\paragraph{The quantity sought and the premises.}
A diatomic molecule of reduced mass $\mu$ has an upper electronic state, marked by a prime, and a lower one, marked by a double prime. Primes do not denote derivatives. Four premises are used.
\begin{enumerate}
\item Each state is a Born--Oppenheimer product of an electronic function and a real, normalised vibrational function $\chi_v(r)$. Rotation is omitted, so there is no centrifugal term.
\item The electronic transition moment $M$ does not depend on the internuclear distance $r$ (Condon approximation).
\item Each potential, measured from its own minimum at $r_e$, is a Morse curve of depth $D$ and range parameter $\alpha>0$,
\begin{equation}
V(r)=D\left[1-e^{-\alpha(r-r_e)}\right]^2 ,
\label{eq:morse}
\end{equation}
and $r$ runs over the whole real line.
\item The two curves have the same $\alpha$. Their depths and minima may differ.
\end{enumerate}
By the first two premises the transition moment of the band $v'$--$v''$ is $M S_{v'v''}$, and its square is proportional to the Franck--Condon factor $q_{v'v''}$, where
\begin{equation}
S_{v'v''}=\langle v'|v''\rangle=\int_{-\infty}^{\infty}\chi'_{v'}(r)\,\chi''_{v''}(r)\,dr ,
\qquad q_{v'v''}=S_{v'v''}^{\,2}.
\label{eq:def}
\end{equation}
The first index belongs to the upper state. The displacement is $\Delta=r_e'-r_e''$, positive when the upper state has the longer bond.

\paragraph{Where the variable $z$ comes from.}
For a single curve, measure the vibrational energy $E$ in units of $\hbar^2\alpha^2/2\mu$ and define
\begin{equation}
\varepsilon=\frac{2\mu E}{\hbar^2\alpha^2},\qquad
L=\frac{\sqrt{2\mu D}}{\hbar\alpha},\qquad
z=2L\,e^{-\alpha(r-r_e)} .
\label{eq:z}
\end{equation}
In these units the potential is $(L-z/2)^2$, a polynomial in $z$, and $d/dr=-\alpha z\,d/dz$. Large $r$ corresponds to $z\to0$. The third premise makes $z$ cover the whole positive axis, so that
\begin{equation}
\int_{-\infty}^{\infty}(\cdots)\,dr=\frac1\alpha\int_0^\infty(\cdots)\,\frac{dz}{z}.
\label{eq:measure}
\end{equation}
A bound state has $E<D$, that is $\varepsilon<L^2$. With $\kappa=\sqrt{L^2-\varepsilon}>0$ the Schr\"odinger equation becomes
\begin{equation}
z^2\frac{d^2\chi}{dz^2}+z\frac{d\chi}{dz}+\left(Lz-\frac{z^2}{4}-\kappa^2\right)\chi=0 .
\label{eq:schr}
\end{equation}

\paragraph{Why a polynomial appears.}
Near $z=0$ the solutions of \eqref{eq:schr} behave as $z^{\pm\kappa}$, and the measure \eqref{eq:measure} excludes the negative power. At large $z$ they behave as $e^{\pm z/2}$ times a power, and the growing one is excluded. Put $\chi=z^{\kappa}e^{-z/2}F(z)$. The terms in $\kappa^2$ and $z^2/4$ cancel, and division by $z^{\kappa+1}e^{-z/2}$ leaves Kummer's equation,
\begin{equation}
z\frac{d^2F}{dz^2}+(2\kappa+1-z)\frac{dF}{dz}+nF=0,\qquad n=L-\kappa-\tfrac12 .
\label{eq:kummer}
\end{equation}
Its regular solution $F=\sum_k f_kz^k$ obeys
\begin{equation}
\frac{f_{k+1}}{f_k}=\frac{k-n}{(k+1)(k+2\kappa+1)} .
\end{equation}
A series that does not terminate grows as $e^z$ times a power and restores the excluded solution. Hence $n$ is a non-negative integer $v$, and $\kappa$ takes the values
\begin{equation}
s_v=s-v,\qquad s=L-\tfrac12,\qquad 0\le v<s .
\label{eq:sv}
\end{equation}
The last inequality expresses $\kappa>0$ and makes the number of bound levels finite. The terminating series is proportional to the Laguerre polynomial of index $b=2s_v$,
\begin{equation}
\mathcal{L}_v^{(b)}(z)=\frac{\Gamma(v+b+1)}{v!}\sum_{k=0}^{v}\binom{v}{k}\frac{(-z)^k}{\Gamma(b+k+1)} .
\label{eq:lag}
\end{equation}

\paragraph{How $L$ follows from the term values.}
From \eqref{eq:sv}, $\varepsilon_v=L^2-s_v^2=2L(v+\frac12)-(v+\frac12)^2$. Comparison with $E_v/hc=\omega_e(v+\frac12)-\omega_ex_e(v+\frac12)^2$, in which both constants are wavenumbers, gives
\begin{equation}
\omega_ex_e=\frac{\hbar^2\alpha^2}{2\mu hc},\qquad
L=\frac{\omega_e}{2\,\omega_ex_e},\qquad
L\alpha^2=\frac{\mu\Omega}{\hbar},
\label{eq:const}
\end{equation}
with the angular frequency $\Omega=2\pi c\,\omega_e$. Both states have the same $\mu$, so the fourth premise is equivalent to equal values of $\omega_ex_e$. It places no condition on $\omega_e'$ and $\omega_e''$.

\paragraph{Why the norm needs its own calculation.}
The polynomials $\mathcal{L}_v^{(b)}$ are orthogonal with the weight $z^be^{-z}$, but the factor $1/z$ in \eqref{eq:measure} lowers the weight in the norm to $z^{b-1}e^{-z}$. The polynomial is therefore re-expanded in those of index $b-1$. In the generating function
\begin{equation}
\sum_{v=0}^{\infty}\mathcal{L}_v^{(b)}(z)\,w^v=(1-w)^{-b-1}e^{-zw/(1-w)},\qquad |w|<1,
\end{equation}
raising the index by one multiplies by $1/(1-w)$, so $\mathcal{L}_v^{(b)}=\sum_{j=0}^v\mathcal{L}_j^{(b-1)}$. For $b>0$ the polynomials on the right are orthogonal with the required weight and have squared norms $\Gamma(j+b)/j!$. Thus
\begin{equation}
\int_0^\infty z^{b-1}e^{-z}\left[\mathcal{L}_v^{(b)}(z)\right]^2dz
=\sum_{j=0}^v\frac{\Gamma(j+b)}{j!}=\frac{\Gamma(v+b+1)}{b\,v!} .
\end{equation}
The sum telescopes: $u_j=\Gamma(j+b+1)/(b\,j!)$ satisfies $u_0=\Gamma(b)$ and $u_j-u_{j-1}=\Gamma(j+b)/j!$. Since $v+2s_v+1=2L-v$, the normalised functions are
\begin{equation}
\chi_v=\sqrt{\frac{2\alpha s_v\,v!}{\Gamma(2L-v)}}\;z^{s_v}e^{-z/2}\,\mathcal{L}_v^{(2s_v)}(z),
\qquad
\chi_0=\sqrt{\frac{\alpha}{\Gamma(2s)}}\;z^{s}e^{-z/2}.
\label{eq:chi}
\end{equation}
The second form uses $\Gamma(2L)=2s\,\Gamma(2s)$. The positive root makes every $\chi_v$ positive at large $r$, and this convention fixes the signs of all overlaps below.

\paragraph{The step that uses the common $\alpha$.}
Each state has its own variable, $z'=2L'e^{-\alpha(r-r_e')}$ and $z''=2L''e^{-\alpha(r-r_e'')}$. In their ratio $r$ cancels:
\begin{equation}
\frac{z'}{z''}=t,\qquad t=\frac{L'}{L''}\,e^{\alpha\Delta}.
\label{eq:t}
\end{equation}
Take $z=z''$ as the integration variable. The two exponentials in the product of wavefunctions merge into $e^{-(1+t)z/2}$, and every integral that occurs is Euler's,
\begin{equation}
\int_0^\infty z^{p-1}e^{-(1+t)z/2}\,dz=\left(\frac{2}{1+t}\right)^{p}\Gamma(p),\qquad p>0 .
\label{eq:euler}
\end{equation}
The gamma function is complete because the upper limit is infinite, which is the consequence of letting $r$ run over the whole line.

\paragraph{The $0$--$0$ overlap.}
Insert the two ground functions \eqref{eq:chi} into \eqref{eq:def}. Their two factors $\sqrt\alpha$ cancel the $1/\alpha$ of the measure, and $(z')^{s'}=t^{s'}z^{s'}$, so
\begin{equation}
S_{00}=\frac{t^{s'}}{\sqrt{\Gamma(2s')\Gamma(2s'')}}\int_0^\infty z^{s'+s''-1}e^{-(1+t)z/2}\,dz .
\end{equation}
Equation \eqref{eq:euler} with $p=s'+s''$ gives the result:
\begin{equation}
\boxed{\;\langle0'|0''\rangle=t^{s'}\left(\frac{2}{1+t}\right)^{s'+s''}
\frac{\Gamma(s'+s'')}{\sqrt{\Gamma(2s')\,\Gamma(2s'')}}\;}
\label{eq:s00}
\end{equation}
It holds under the stated premises whenever both curves have a bound level, $L'>\frac12$ and $L''>\frac12$. For identical curves $t=1$ and $s'=s''$, and it reduces to unity.

\paragraph{The factor $t^{s'}$ does not favour one state.}
Interchanging the states sends $t$ to $1/t$ and swaps $s'$ with $s''$. The gamma functions are unchanged, and the remaining factor becomes
\begin{equation}
t^{-s''}\left(\frac{2t}{1+t}\right)^{s'+s''}=t^{s'}\left(\frac{2}{1+t}\right)^{s'+s''},
\end{equation}
so \eqref{eq:s00} has the symmetry of the integral that defines it.

\paragraph{Where the overlap is largest.}
At fixed $L'$, $L''$ and $\alpha$ the displacement enters through $t$, and
\begin{equation}
\frac{\partial\ln S_{00}}{\partial t}=\frac{s'-s''t}{t(1+t)} .
\end{equation}
The maximum lies at $t=s'/s''$, that is at $\alpha\Delta=\ln[s'L''/(s''L')]$, which differs from zero when $L'\ne L''$. Each ground function peaks at $z=2s$. The condition $t=s'/s''$ therefore aligns the peaks of the two wavefunctions rather than the minima of the two potentials.

\paragraph{Higher levels: a finite double sum.}
Combining \eqref{eq:lag} and \eqref{eq:chi} writes each bound function as a finite sum of powers multiplied by one exponential:
\begin{equation}
\chi_v=\sqrt\alpha\,e^{-z/2}\sum_{k=0}^vA_{vk}\,z^{s_v+k},\qquad
A_{vk}=\binom vk\frac{(-1)^k}{\Gamma(2s_v+k+1)}\sqrt{\frac{2s_v\,\Gamma(2L-v)}{v!}} .
\end{equation}
In the product of two such sums, put $z'=tz$ and apply \eqref{eq:euler} term by term:
\begin{equation}
S_{v'v''}=\sum_{k=0}^{v'}\sum_{l=0}^{v''}A'_{v'k}\,A''_{v''l}\;t^{\,s'-v'+k}
\left(\frac{2}{1+t}\right)^{p_{kl}}\Gamma(p_{kl}),
\label{eq:double}
\end{equation}
\begin{equation}
p_{kl}=s'+s''-v'-v''+k+l .
\end{equation}
Both levels are bound, so $s'-v'>0$ and $s''-v''>0$. Every $p_{kl}$ is then positive and every integral converges. For $v'=v''=0$ the coefficient is $A_{00}=1/\sqrt{\Gamma(2s)}$, and \eqref{eq:s00} is recovered.

The terms have the sign $(-1)^{k+l}$. Let $C$ be the sum of their magnitudes divided by $|S_{v'v''}|$. By the triangle inequality, a relative rounding error of at most $\eta$ in each term produces a relative error of at most $C\eta$ in the overlap, so up to $\log_{10}C$ decimal digits are lost.

\paragraph{The first neighbours, without gamma functions.}
Since $\mathcal{L}_1^{(b)}=b+1-z$, equation \eqref{eq:chi} gives, for $L>\frac32$,
\begin{equation}
\chi_1=\sqrt{2L-3}\left[\frac{2(L-1)}{z}-1\right]\chi_0 .
\end{equation}
A factor $1/z$ under the $0$--$0$ integral lowers $p$ by one in \eqref{eq:euler}. It thereby multiplies the integral by $(1+t)/[2(s'+s''-1)]$, where $s'+s''-1=L'+L''-2$. Collecting terms gives the first of the following ratios, and interchanging the states gives the second:
\begin{equation}
\frac{S_{01}}{S_{00}}=\sqrt{2L''-3}\;\frac{(L''-1)\,t-(L'-1)}{L'+L''-2},
\qquad
\frac{S_{10}}{S_{00}}=\sqrt{2L'-3}\;\frac{(L'-1)/t-(L''-1)}{L'+L''-2}.
\label{eq:ratios}
\end{equation}

\paragraph{Equal depths and the harmonic limit.}
For $L'=L''=L$ the gamma functions in \eqref{eq:s00} cancel and $t=e^{\alpha\Delta}$. With $2\sqrt t/(1+t)=1/\cosh(\alpha\Delta/2)$, equations \eqref{eq:s00} and \eqref{eq:ratios} become
\begin{equation}
S_{00}=\left[\cosh\frac{\alpha\Delta}{2}\right]^{-(2L-1)},\qquad
\frac{S_{01}}{S_{00}}=\frac{\sqrt{2L-3}}{2}\,(t-1),\qquad
S_{10}=-\frac{S_{01}}{t}.
\end{equation}
Here $q_{00}$ is even in $\Delta$, whereas $q_{10}/q_{01}=e^{-2\alpha\Delta}$ for $\Delta\neq0$. This ratio reveals the sign of the change in bond length.

Now let $\alpha\to0$ at fixed $\Omega$. By \eqref{eq:const}, $L$ grows as $\mu\Omega/(\hbar\alpha^2)$, and \eqref{eq:morse} tends to the parabola $\frac12\mu\Omega^2(r-r_e)^2$. Using $\ln\cosh x=x^2/2+O(x^4)$ and $t-1=\alpha\Delta+O(\alpha^2)$,
\begin{equation}
q_{00}\to e^{-H},\qquad q_{01},\,q_{10}\to He^{-H},\qquad H=\frac{\mu\Omega\Delta^2}{2\hbar}.
\end{equation}
These are the factors of two displaced harmonic oscillators with Huang--Rhys parameter $H$, and the sign of $\Delta$ has dropped out.

\paragraph{What averaging $\alpha$ means.}
If $\alpha'\ne\alpha''$, then $z'$ is proportional to $(z'')^{\alpha'/\alpha''}$. The exponent of the integrand contains two different powers of $z''$, and \eqref{eq:euler} does not apply. The Fraser--Jarmain method replaces the two curves by a pair with a common range parameter. The convention adopted here takes the arithmetic mean and keeps $r_e$ and $\omega_e$ of each state. By \eqref{eq:const}, keeping $\omega_e$ means keeping $L\alpha^2$, so each $L$ has to be rescaled:
\begin{equation}
\bar\alpha=\frac{\alpha'+\alpha''}{2},\qquad
\bar L'=L'\left(\frac{\alpha'}{\bar\alpha}\right)^2,\qquad
\bar L''=L''\left(\frac{\alpha''}{\bar\alpha}\right)^2 .
\label{eq:avg}
\end{equation}
Equations \eqref{eq:t}, \eqref{eq:s00} and \eqref{eq:double}, evaluated with the barred quantities, give the overlaps of this substitute pair.

\paragraph{Averaging moves the wavefunctions.}
Although the minima stay in place, the mean bond lengths change. In the ground level the probability element is $z^{2s-1}e^{-z}dz/\Gamma(2s)$. Differentiating Euler's integral with respect to its exponent gives $\langle\ln z\rangle=\psi(2s)$, where $\psi=d\ln\Gamma(x)/dx$ is the digamma function. Since $r-r_e=(\ln2L-\ln z)/\alpha$,
\begin{equation}
\langle r\rangle-r_e=\xi(\alpha,L)=\frac{\ln2L-\psi(2L-1)}{\alpha}.
\end{equation}
The substitute pair has the same separation $\langle r\rangle'-\langle r\rangle''$ of its ground levels as the original pair if $\Delta$ in \eqref{eq:t} is replaced by
\begin{equation}
\tilde\Delta=\Delta+\left[\xi(\alpha',L')-\xi(\alpha'',L'')\right]
-\left[\xi(\bar\alpha,\bar L')-\xi(\bar\alpha,\bar L'')\right].
\label{eq:shift}
\end{equation}

\paragraph{Illustration: a model of the C$_2$ Swan bands.}
Take a model carbon dimer as the emitter in a carbon-containing process plasma, with the upper state standing for $d$ and the lower for $a$. Each atom has the given mass 12 amu, so $\mu=6.0$ amu. The following round parameters are assumed: $\omega_e'=1800$ cm$^{-1}$, $\omega_ex_e'=16$ cm$^{-1}$, $\omega_e''=1650$ cm$^{-1}$, $\omega_ex_e''=12$ cm$^{-1}$ and $\Delta=-0.05$ \AA. All results below belong to this model and not to the real molecule.

Equation \eqref{eq:const} gives $\alpha'=2.386$ \AA$^{-1}$, $\alpha''=2.067$ \AA$^{-1}$, $L'=56.25$ and $L''=68.75$. The range parameters differ, so \eqref{eq:avg} is applied: $\bar\alpha=2.227$ \AA$^{-1}$, $\bar L'=64.62$ and $\bar L''=59.23$. Then $s'=64.12$, $s''=58.73$ and $t=0.9760$, and \eqref{eq:s00} and \eqref{eq:ratios} yield
\begin{equation}
S_{00}=0.8244,\qquad \frac{S_{01}}{S_{00}}=-0.5982,\qquad \frac{S_{10}}{S_{00}}=0.6409.
\end{equation}
Averaging changes the separation of the mean bond lengths from $-0.04968$ \AA\ to $-0.05048$ \AA, and \eqref{eq:shift} restores it with $\tilde\Delta=-0.04920$ \AA.

The table lists $q_{v'v''}$ from the double sum \eqref{eq:double} with each displacement. Its last column comes from numerical quadrature of \eqref{eq:def} with the functions \eqref{eq:chi} of the original curves, each with its own $\alpha$.
\begin{center}
\begin{tabular}{cccc}
\hline
$v'$--$v''$ & sum with $\Delta$ & sum with $\tilde\Delta$ & quadrature, $\alpha'\ne\alpha''$\\
\hline
0--0 & 0.6797 & 0.6879 & 0.6883\\
0--1 & 0.2432 & 0.2389 & 0.2398\\
0--2 & 0.0604 & 0.0577 & 0.0576\\
1--0 & 0.2792 & 0.2733 & 0.2747\\
1--1 & 0.2561 & 0.2694 & 0.2789\\
1--2 & 0.2894 & 0.2895 & 0.2876\\
\hline
\end{tabular}
\end{center}
In the sum with $\Delta$, the 1--2 entry has $\log_{10}C=4.0$. The three factors with $v'=0$ in that column add to 0.9833. By completeness of the lower-state eigenfunctions, the remaining 0.0167 belongs to the levels $v''\ge3$ and the dissociation continuum. With $\Delta$, the closed form for $q_{00}$ lies 1.2\% below the value for the original curves. With $\tilde\Delta$ the two differ by 0.046\%, so restoring the separation of the mean bond lengths removes more than four fifths of the error that averaging $\alpha$ introduces into the model's $0$--$0$ factor.

The closed forms \eqref{eq:s00} and \eqref{eq:ratios} also give the factors at other displacements, and the figure shows $q_{00}$, $q_{01}$ and $q_{10}$ against $\Delta$ for the substitute pair, with $\bar\alpha=2.227$ \AA$^{-1}$, $\bar L'=64.62$ and $\bar L''=59.23$ held fixed and without the shift \eqref{eq:shift}. The $0$--$0$ factor peaks very close to $\Delta=0$, where its two neighbours vanish, and each neighbour has a maximum on either side. In the harmonic limit with a common frequency these two curves would coincide, whereas here $q_{10}$ has the higher maximum when the upper state has the shorter bond, and $q_{01}$ when it has the longer one.

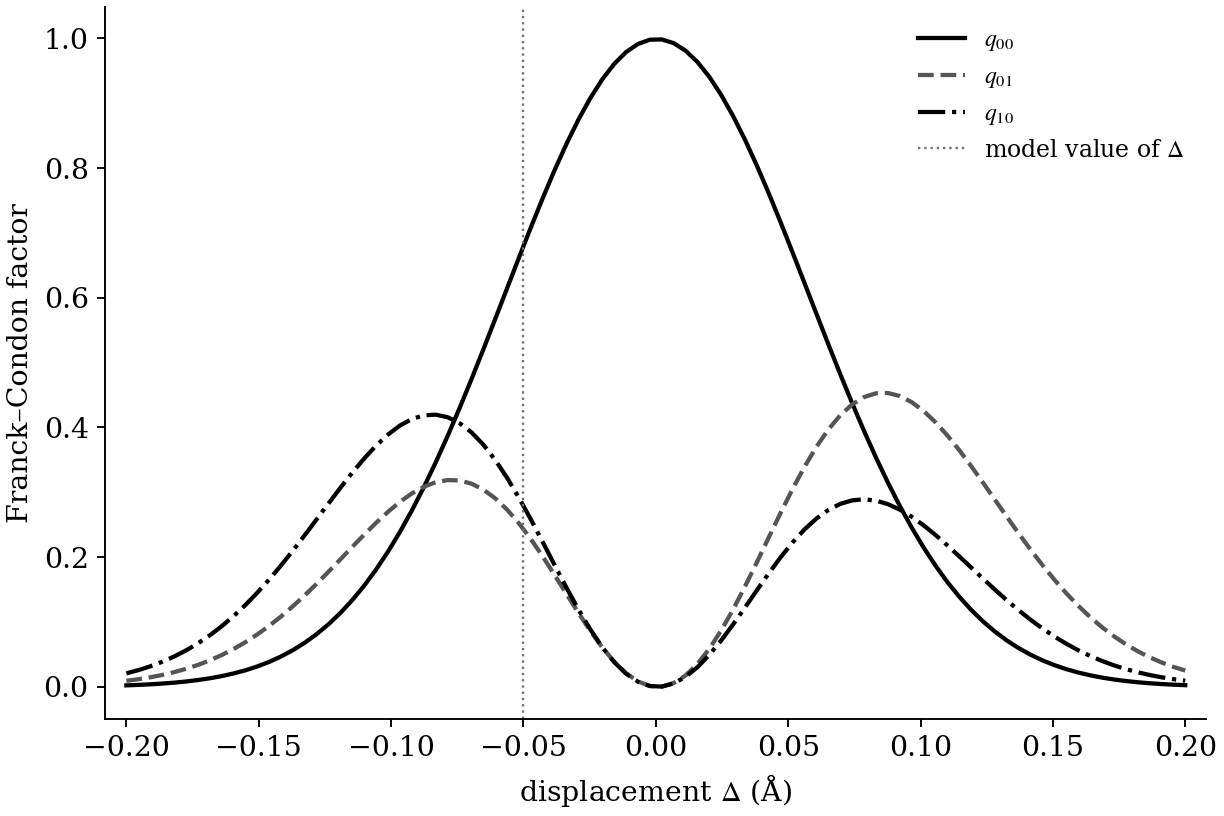

